\section*{Reverse leakage over an image-lowered Schottky barrier: limits and scaling}

\subsection*{1. Premises and the law}

A metal fills $x<0$ and an n-type semiconductor with uniform donor density $N$ fills $x>0$. The elementary charge is $q>0$, the reverse bias $V_R$ is positive, and $J_R$ is the magnitude of the reverse current density. The barrier $\phi_B$, in volts, is measured from the metal Fermi level to the conduction-band edge at the interface before the image force is included. One permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ serves for both the space charge and the image force.

The donors are fully ionised and the bulk is non-degenerate, with effective density of states $N_c$. The band bending is then
\begin{equation}
\psi=V_{bi}+V_R,\qquad V_{bi}=\phi_B-\frac{kT}{q}\ln\frac{N_c}{N}.
\end{equation}
With full depletion over a width $W$, Gauss's law gives the field magnitude $E(x)=qN(W-x)/\varepsilon$. Its integral over the layer is $\psi=qNW^2/(2\varepsilon)$, so the maximum field, at the contact, is
\begin{equation}
E_m=\frac{qNW}{\varepsilon}=\sqrt{\frac{2qN\psi}{\varepsilon}} .
\end{equation}
Close to the contact the field is taken as $E_m$. An electron at distance $x$ from the metal plane is attracted by its image, and its potential energy above the metal Fermi level is
\begin{equation}
U(x)=q\phi_B-qE_mx-\frac{q^2}{16\pi\varepsilon x}.
\end{equation}
Setting $U'(x)=0$ gives the position of the maximum, and inserting it gives the lowering:
\begin{equation}
x_m=\sqrt{\frac{q}{16\pi\varepsilon E_m}},\qquad
\Delta\phi=2E_mx_m=\sqrt{\frac{qE_m}{4\pi\varepsilon}}
=\left(\frac{q^3N\psi}{8\pi^2\varepsilon^3}\right)^{1/4}.
\end{equation}

Richardson's law is applied with three conditions: Boltzmann occupation, full transmission above the maximum, and no transmission below it. The emission constant $A^*$ is independent of temperature. Electrons coming from the semiconductor must climb a barrier that is higher by $qV_R$, so their flux is smaller by $e^{-qV_R/kT}$. The net current is
\begin{equation}
J_R=J_0\,e^{s}\left(1-e^{-v}\right),\quad
J_0=A^*T^2e^{-q\phi_B/kT},\quad
s=\frac{q\Delta\phi}{kT},\quad v=\frac{qV_R}{kT}.
\end{equation}
For $v\gg1$ the last bracket tends to one, and
\begin{equation}
\ln J_R=\ln J_0+B\,(V_{bi}+V_R)^{1/4},\qquad
B=\frac{q}{kT}\left(\frac{q^3N}{8\pi^2\varepsilon^3}\right)^{1/4}.
\end{equation}
At fixed temperature and doping this is a straight line in $(V_{bi}+V_R)^{1/4}$.

\subsection*{2. The model rectifier}

The setting is a molybdenum contact on n-type silicon at 400 K and 40 V. Molybdenum enters through an assumed barrier $\phi_B=$ 0.7 V. The other assumed parameters are $A^*=$ 110 A/(cm$^2$\,K$^2$), $N=$ 10¹⁵ cm$^{-3}$ and $N_c=$ 4 × 10¹⁹ cm$^{-3}$ at the stated temperature. The relative permittivity is 11.7, a compiled value for silicon at 300 K (Ioffe Institute). Its use at the temperature of the setting is a further assumption.

These inputs give $V_{bi}=$ 0.335 V, $W=$ 7.22 $\mu$m and $E_m=$ 1.12 × 10⁵ V/cm. The barrier maximum lies at $x_m=$ 1.66 nm and is lowered by $\Delta\phi=$ 37.1 mV. Hence $s=$ 1.08, and the lowering raises the current density from $J_0=$ 0.0267 A/cm$^2$ to $J_R=$ 0.0782 A/cm$^2$. All results for the rectifier below are results of this model.

\subsection*{3. Dimensional analysis}

Temperature turns the image interaction, the field and the doping into three lengths:
\begin{equation}
\ell=\frac{q^2}{4\pi\varepsilon kT},\qquad
\lambda_E=\frac{kT}{qE_m},\qquad
\lambda_D=\sqrt{\frac{\varepsilon kT}{q^2N}} .
\end{equation}
At the distance $\ell$ two elementary charges in the medium have interaction energy $kT$. Over $\lambda_E$ the field changes the electron energy by $kT$. The third length is the Debye length. Substitution in the law for $\Delta\phi$ gives
\begin{equation}
s^2=\frac{\ell}{\lambda_E},\qquad x_m=\frac12\sqrt{\ell\lambda_E},\qquad
s^4=2\,\frac{q\psi}{kT}\left(\frac{\ell}{\lambda_D}\right)^2 .
\end{equation}
The reduced current $J_R/(A^*T^2)$ thus depends on four pure numbers: $q\phi_B/kT$, $v$, $q\psi/kT$ and $\ell/\lambda_D$. In the model, $\ell=$ 3.57 nm and $\lambda_D=$ 149 nm.

The number $s$ divides weak from strong lowering. For $v\gg1$,
\begin{equation}
\frac{J_R}{J_0}=e^s=1+s+\frac{s^2}{2}+\cdots .
\end{equation}
For $s\ll1$ the excess current $J_R-J_0$ is itself proportional to $\psi^{1/4}$ at leading order. For $s\gg1$ the full exponential is required. The crossover $s=1$ lies at the field and band bending
\begin{equation}
E_1=\frac{4\pi\varepsilon(kT)^2}{q^3},\qquad
\psi_1=\frac{8\pi^2\varepsilon^3(kT)^4}{q^7N}.
\end{equation}
Here $E_1=$ 9.65 × 10⁴ V/cm and $\psi_1=$ 30.1 V. The rectifier, with $s$ between one half and two, is in the crossover region.

\subsection*{4. Reverse bias}

\paragraph{Small bias.} Let $s_0$ be the value of $s$ at $V_R=0$, and let $b=qV_{bi}/kT$. Expanding both the bracket and the lowering in $v$ gives
\begin{equation}
J_R=J_0e^{s_0}\,v\left[1+\left(\frac{s_0}{4b}-\frac12\right)v+\cdots\right].
\end{equation}
The first term is ohmic, with specific contact resistance
\begin{equation}
\rho_0=\frac{kT}{qJ_0e^{s_0}} .
\end{equation}
Its model value is 0.934 $\Omega\,$cm$^2$. The coefficient in the round bracket is −0.492. Its negative sign shows that the decay of the back-flow bends the curve down more than the lowering bends it up.

The bracket $1-e^{-v}$ comes within a fraction $\eta$ of one at $V_R=(kT/q)\ln(1/\eta)$. For $\eta=$ 0.01 this bias is 0.159 V, which is below the second crossover, $V_R=V_{bi}$.

\paragraph{Large bias.} For $V_R\gg V_{bi}$, let $s_R$ denote $s$ with $\psi$ replaced by $V_R$. Then
\begin{equation}
s=s_R\left(1+\frac{V_{bi}}{V_R}\right)^{1/4}
=s_R\left(1+\frac{V_{bi}}{4V_R}+\cdots\right).
\end{equation}
At the operating point the leading correction adds 0.225\% to the current. The local exponent of the current--voltage curve is
\begin{equation}
\frac{d\ln J_R}{d\ln V_R}=\frac{s}{4}\,\frac{V_R}{\psi}\qquad(v\gg1),
\end{equation}
which is 0.267 here. Between zero bias and the operating point the factor $e^s$ grows by a factor of 2.12.

The plot below shows $J_R$ against $V_R$ for the model at 400 K, with $\phi_B=$ 0.7 V and $N=$ 10¹⁵ cm$^{-3}$ held fixed, together with the law without back-flow and the law without lowering. The full curve rises in proportion to the bias well below $kT/q$ and joins $J_0e^s$ a few $kT/q$ higher. Without lowering the current levels off at $J_0$, whereas the full curve keeps rising slowly beyond $V_{bi}$.

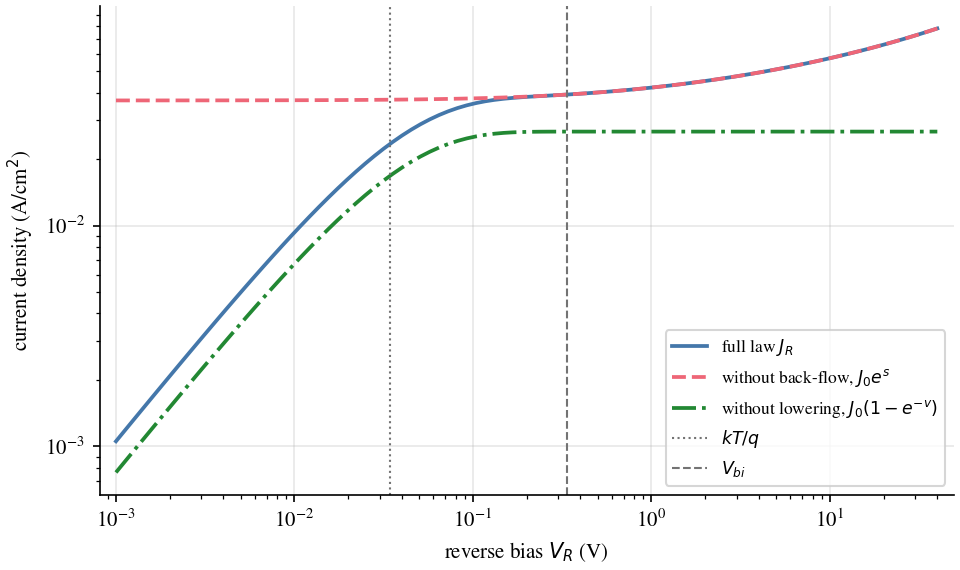

\paragraph{A drift layer of finite thickness.} Let the doped layer have thickness $d$ and end on a substrate that takes up no voltage. The depletion edge reaches the substrate at
\begin{equation}
\psi_p=\frac{qNd^2}{2\varepsilon}.
\end{equation}
For larger bending, integration of $E(x)=E_m-qNx/\varepsilon$ from $0$ to $d$ replaces the square-root law:
\begin{equation}
E_m=\frac{2\sqrt{\psi\psi_p}}{d}\quad(\psi\le\psi_p),\qquad
E_m=\frac{\psi+\psi_p}{d}\quad(\psi\ge\psi_p).
\end{equation}
The two forms meet at $\psi=\psi_p$. Beyond it $\Delta\phi\propto(\psi+\psi_p)^{1/2}$, which tends to a half power of $\psi$ for $\psi\gg\psi_p$. For an assumed thickness of 10 $\mu$m, $\psi_p=$ 77.3 V. The operating point is below this value, on the quarter-power branch.

\subsection*{5. Doping}

At fixed $V_R$ the doping acts through the space charge and, logarithmically, through $V_{bi}$. Since $dV_{bi}/d\ln N=kT/q$,
\begin{equation}
\frac{d\ln s}{d\ln N}=\frac14\left(1+\frac{kT}{q\psi}\right)\qquad(\psi<\psi_p).
\end{equation}
The quarter power is thus the leading law for $q\psi\gg kT$, with the second term as its correction.

For the crossovers, hold $\psi$ at its operating value. On the quarter-power branch $s=1$ is reached at $N_1=N/s^4=$ 7.47 × 10¹⁴ cm$^{-3}$. Lower doping brings the depletion edge to the substrate at
\begin{equation}
N_p=\frac{2\varepsilon\psi}{qd^2},
\end{equation}
which is 5.22 × 10¹⁴ cm$^{-3}$. Below $N_p$ the field is $(\psi/d)(1+N/N_p)$, and for $N\ll N_p$
\begin{equation}
\Delta\phi=\sqrt{\frac{q\psi}{4\pi\varepsilon d}}\left(1+\frac{N}{2N_p}+\cdots\right).
\end{equation}
The lowering tends to a floor set by thickness. At the operating bending this floor corresponds to $s=$ 0.646. Reduction of the doping cannot bring the factor $e^s$ below 1.91 at this $\psi$ and $d$.

\subsection*{6. Temperature}

At fixed $\psi$, $s\propto1/T$. The weak-lowering limit is therefore the hot limit, with the leading form
\begin{equation}
J_R=A^*T^2e^{-q\phi_B/kT}\left(1+\frac{q\Delta\phi}{kT}+\cdots\right)\qquad(v\gg1).
\end{equation}
The crossover $s=1$ lies at $T_1=q\Delta\phi/k=$ 430 K for the operating value of $\psi$.

A plot of $\ln(J_R/T^2)$ against $u=1/kT$ has slope $-E_a$. With $\phi_B$, $\varepsilon$ and $V_R$ fixed and $N_c\propto T^{3/2}$, the temperature dependence of $V_{bi}$ contributes to that slope. Differentiation gives, for $v\gg1$,
\begin{equation}
E_a=q(\phi_B-\Delta\phi)-kT\,\frac{\Delta\phi}{4\psi}
\left(\ln\frac{N_c}{N}+\frac32\right).
\end{equation}
The model value is $E_a=$ 0.6628 eV, to which the last term contributes a reduction of 0.096 meV. To leading order, an Arrhenius plot at constant reverse bias thus yields the lowered barrier, and $\phi_B$ follows after $\Delta\phi$ is added back.

\subsection*{7. Barrier height and permittivity}

\paragraph{Barrier height.} The barrier acts through $J_0$ and through $V_{bi}$:
\begin{equation}
\frac{\partial\ln J_R}{\partial\phi_B}=-\frac{q}{kT}\left(1-\frac{\Delta\phi}{4\psi}\right)\qquad(v\gg1).
\end{equation}
To first order in the exponent, raising the barrier by 10 mV divides the model current by 1.34.

Boltzmann occupation sets the small-barrier limit. Let $a=q(\phi_B-\Delta\phi)/kT$. For an isotropic parabolic band, Fermi--Dirac occupation replaces $e^{-a}$ in the metal's emission by
\begin{equation}
\int_0^\infty\ln\left(1+e^{-a-z}\right)dz
=e^{-a}\left(1-\frac{e^{-a}}4+\cdots\right).
\end{equation}
At $a=0$ the integral is $\pi^2/12$ instead of the Boltzmann value one. The departure decays over a range of order one in $a$. In the model $a=$ 19.2, and the relative correction $e^{-a}/4$ is 1.1 × 10⁻⁹.

\paragraph{Permittivity.} A larger $\varepsilon$ reduces $E_m$ and weakens the image force. At fixed $\psi$, on the quarter-power branch,
\begin{equation}
s\propto\varepsilon^{-3/4},\qquad
\frac{\partial\ln J_R}{\partial\ln\varepsilon}=-\frac34s\qquad(v\gg1).
\end{equation}
High permittivity leads to weak lowering and low permittivity to strong lowering. The crossover is at a relative permittivity $\varepsilon_r s^{4/3}=$ 12.9 for the model's doping and bending. The sensitivity coefficient $-3s/4$ is −0.807.

\subsection*{8. Corrections to the field}

Two approximations in Section 1 have corrections controlled by $1/\psi$.

First, the field falls with distance, which adds $qE_mx^2/(2W)$ to $U(x)$. At first order this term is evaluated at the unshifted maximum. Since $E_mW=2\psi$,
\begin{equation}
\Delta\phi\ \to\ \Delta\phi\left(1-\frac{\Delta\phi}{16\psi}\right).
\end{equation}
Second, let the electrons in the layer remain in equilibrium with the bulk. At a point whose potential is lower than the bulk potential by $y$, their density is $Ne^{-qy/kT}$. The first integral of Poisson's equation becomes
\begin{equation}
E_m^2=\frac{2qN}{\varepsilon}\int_0^\psi\left(1-e^{-qy/kT}\right)dy
=\frac{2qN}{\varepsilon}\left[\psi-\frac{kT}{q}\left(1-e^{-q\psi/kT}\right)\right].
\end{equation}
For $q\psi\gg kT$ this multiplies $\Delta\phi$ by $1-kT/(4q\psi)$. Together the two effects change the logarithm of the current by
\begin{equation}
\delta\ln J_R=-\frac{\Delta\phi}{4\psi}\left(1+\frac{s}{4}\right).
\end{equation}
The electron tail contributes the first term and the falling field the second, with equality at $s=4$. For the rectifier the sum lowers the current by 0.029\%.

\subsection*{9. Where tunnelling enters}

Let the barrier top be replaced by its parabola, and let $m_t$ be the electron mass for motion along $x$. From $-U''(x_m)=2qE_m/x_m$, the frequency of the inverted parabola and its ratio to temperature are
\begin{equation}
\omega=\sqrt{\frac{2qE_m}{m_tx_m}},\qquad \tau=\frac{\hbar\omega}{2kT}.
\end{equation}
The transmission of a parabolic barrier is $[1+e^{-\pi z/\tau}]^{-1}$, where $zkT$ is the energy above the top. Its thermal average multiplies the emission law by
\begin{equation}
\int_{-\infty}^{\infty}\frac{e^{-z}}{1+e^{-\pi z/\tau}}\,dz
=\frac{\tau}{\sin\tau}=1+\frac{\tau^2}{6}+\cdots\qquad(0<\tau<\pi).
\end{equation}
Setting $\tau=1$ defines the crossover field
\begin{equation}
E_t=\left[\frac{m_t(kT)^2}{2\hbar^2\sqrt{\pi\varepsilon q}}\right]^{2/3}.
\end{equation}
With an assumed mass $m_t=$ 0.3 $m_e$, the model has $\tau=$ 0.848 and $E_t=$ 1.39 × 10⁵ V/cm. The factor $\tau/\sin\tau$ is 1.13, which raises the current estimate to 0.0884 A/cm$^2$. This is a larger correction than those of Section 8.

Cooling at fixed $\psi$ raises $s$ and $\tau$ in the same proportion, because
\begin{equation}
\frac{\tau}{s}=\frac{\hbar\omega}{2q\Delta\phi}\propto E_m^{1/4}
\end{equation}
contains no temperature. Strong lowering with weak tunnelling, $s\gg1$ and $\tau\ll1$, therefore requires $\tau/s\ll1$, hence a sufficiently low field. In the model the ratio is 0.789. At the operating bending, $\tau=1$ is reached on cooling to 339 K, or on raising the doping to 1.55 × 10¹⁵ cm$^{-3}$.

\subsection*{10. Map of the bias crossovers}

The following values hold for the model's temperature and doping. The first two are values of $V_R$, and the others are values of $\psi=V_{bi}+V_R$.

\begin{center}
\begin{tabular}{lll}
\hline
Crossover & Condition & Value (V)\\
\hline
Ohmic to saturated bracket & $V_R=kT/q$ & 0.0345\\
Built-in to applied bending & $V_R=V_{bi}$ & 0.335\\
Weak to strong lowering & $\psi=\psi_1$ & 30.1\\
Emission to tunnelling & $\psi=\varepsilon E_t^2/(2qN)$ & 62.6\\
Quarter to half power & $\psi=\psi_p$ & 77.3\\
\hline
\end{tabular}
\end{center}

The operating bending of 40.3 V lies between the third and fourth crossovers. There the lowering exceeds $kT/q$, the depletion edge is inside the drift layer, and $\tau$ is below one. The straight line of $\ln J_R$ against $(V_{bi}+V_R)^{1/4}$ has slope $B=$ 0.427 V$^{-1/4}$ in the emission model. Its intercept is $\ln J_0$, from which $\phi_B$ follows once $A^*$ and $T$ are specified.